Equilibrium shape and plasmon splitting of open-shell clusters

In the ellipsoidal shell model, N independent electrons of mass m move in the potential ½m(ωx²x² + ωy²y² + ωz²z²), at most two to an orbital (nx ny nz). The energy of the cluster is taken to be the sum of the orbital energies,

E = ħ(ωxΣx + ωyΣy + ωzΣz),

where Σi is the sum of ni + ½ over all electrons. The surface is an equipotential enclosing a fixed volume, so its semi-axes are Ri = R₀ω₀/ωi, with ωxωyωz = ω₀³ constant. For a given configuration the three terms of E then have a fixed product. By the inequality of arithmetic and geometric means, their sum is least when they are equal. With P = ΣxΣyΣz,

Ri = R₀Σi/P^(1/3),  E = 3ħω₀P^(1/3).  (1)

We assume that the shells n = nx + ny + nz fill in order, and seek the open-shell occupation of smallest P. At any shape, filling the levels in pairs from below gives the lowest energy, so for even N it suffices to compare paired occupations. Four electrons, (000)²(001)², have Σ = (2, 2, 4) and form a prolate 2:1 spheroid. Eight form a spherical core with Σ = (6, 6, 6).

For the optical response, fill the ellipsoid with a uniform positive background, one charge e per sphere of radius rs. Assume that the electrons stay inside it and that the shape is frozen during an oscillation. Their mutual forces cancel in the motion of their centre of mass, which oscillates in the background field. The electrostatics of a uniformly charged ellipsoid gives the plasmon frequencies

Ωi = ΩM√(3Li),  ΩM² = e²/(4πε₀m rs³),
Li = ½RxRyRz ∫₀^∞ ds / {(s + Ri²)√[(s + Rx²)(s + Ry²)(s + Rz²)]}.  (2)

Each mode moves the same charge and mass, and so carries one third of the oscillator strength.

Put Ri = R₀(1 + δi). To first order the δi sum to zero, the square root in the integral is unchanged, and Li ≈ 1/3 − (2/5)δi. Hence Ωi ≈ ΩM(1 − (3/5)δi): a longer axis has a lower frequency. To the same order, (1) gives the signed splitting

Δ ≡ ħ(Ωy − Ωz) ≈ (3/5)ħΩM ln(Σz/Σy).  (3)

For spheroids we take z as the symmetry axis, so Δ > 0 means prolate.

Question

Model Na₁₀ with one electron per atom and an assumed rs = 0.21 nm, so that ħΩM = 3.44 eV. All results below belong to this model. The pair outside the core takes (002)², with Σ = (7, 7, 11) and P = 539, in preference to (011)², with P = 567. The cluster is prolate, and (3) estimates its splitting as Δ₀ ≈ 0.933 eV.

How do shape and splitting respond if (a) rs rises to an assumed 0.22 nm, (b) one electron is removed, (c) the two outer spins are made parallel, (d) four atoms are added, or (e) the resulting Na₁₄ is put into its next-lowest paired configuration?

Reasoning

(a) The Σi do not contain rs, so the axis ratios stay fixed. Every frequency scales as rs^(−3/2). To first order, the 4.8% expansion lowers Δ by 7.1%.

(b) In Na₁₀⁺ one electron remains in (002), and Σ = (13/2, 13/2, 17/2). The background density, and with it ΩM, is unchanged. The elongation weakens, and Δ should shrink by the factor ln(17/13)/ln(11/7) = 0.59.

(c) Parallel spins need different orbitals. The smallest P now belongs to (002)(101), with Σ = (8, 7, 10). One quantum has passed from z to x, so the cluster becomes triaxial and shows three lines. Their total spread should be 0.79 Δ₀.

(d) Three pairs in the n = 2 shell give Σi = 13 + di, with dx + dy + dz = 0, so that

P = 13³ − (13/2)(dx² + dy² + dz²) + dxdydz.

Up to permutations of the axes, d is (0, 0, 0), (2, 0, −2), (2, 2, −4) or (−2, −2, 4). The quadratic term favours the last two equally, and the cubic term selects (2, 2, −4). Thus Na₁₄ is oblate, (200)²(020)²(110)², with Σ = (15, 15, 9). The splitting should reverse sign, to −1.13 Δ₀.

(e) The runner-up, (002)²(101)²(011)², is prolate with Σ = (11, 11, 17). At this shape its highest filled level, (101), lies below the lowest empty one, (003), so it is a local minimum. Its splitting should be positive again, 0.96 Δ₀. Since P is larger by 32, differentiating (1) predicts an energy cost of ħω₀δP/P^(2/3) = 0.20 ħω₀.

Calculation

Inserting the semi-axes (1) into the integrals (2) gives the following values, with energies in eV.

Case | Rx:Ry:Rz | ħΩx | ħΩy | ħΩz | Δ | Δ/Δ₀
Na₁₀ | 7:7:11 | 3.72 | 3.72 | 2.81 | 0.90 | 1
(a) expanded | 7:7:11 | 3.47 | 3.47 | 2.62 | 0.84 | 0.93
(b) Na₁₀⁺ | 13:13:17 | 3.61 | 3.61 | 3.07 | 0.55 | 0.60
(c) triplet | 8:7:10 | 3.48 | 3.77 | 3.04 | 0.73 | 0.81
(d) Na₁₄ | 5:5:3 | 3.05 | 3.05 | 4.11 | -1.06 | -1.17
(e) Na₁₄ isomer | 11:11:17 | 3.71 | 3.71 | 2.84 | 0.87 | 0.96

Every predicted sign is confirmed, and the largest relative error of (3) among these splittings is 3.3%. The expansion lowers Δ by 6.7%. By (1), the triplet costs 0.313 ħω₀ and the prolate isomer 0.199 ħω₀, each in terms of its own cluster's ω₀.

Because the Li sum to 1, the mean of the three Ωi² equals ΩM². Change (a) lowers this mean, whereas (b) to (e) rearrange the lines at a fixed mean. The line of double strength lies above the single line in prolate Na₁₀ and below it in oblate Na₁₄.

The plasmon energies ħΩi of a spheroid, from (2), are plotted against the axis ratio Rz/Ry = Σz/Σy at fixed rs = 0.21 nm, with Na₁₀ and cases (b), (d) and (e) marked. The two branches cross at ħΩM = 3.44 eV for the sphere, where Δ changes sign. Oblate Na₁₄ lies to the left of the crossing, while its prolate isomer has nearly the same shape, and so nearly the same lines, as Na₁₀.

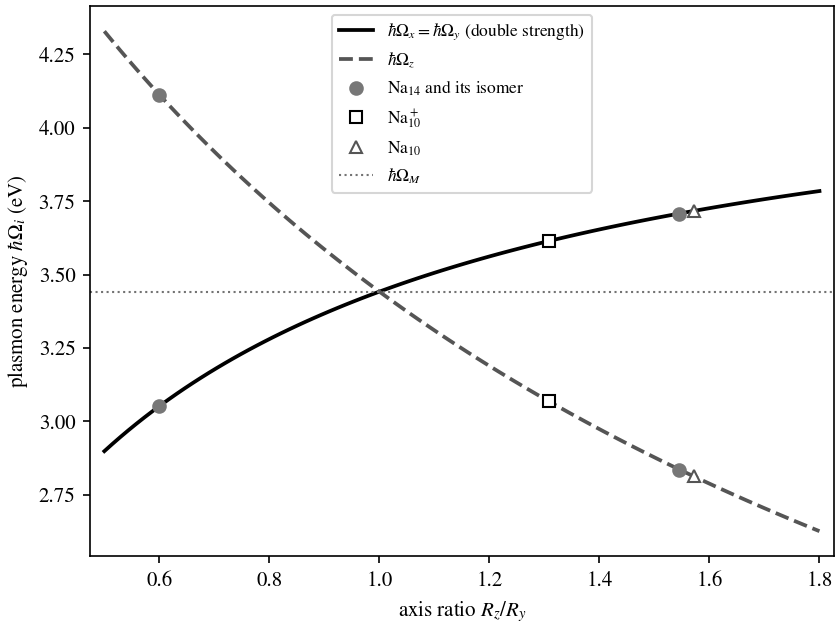

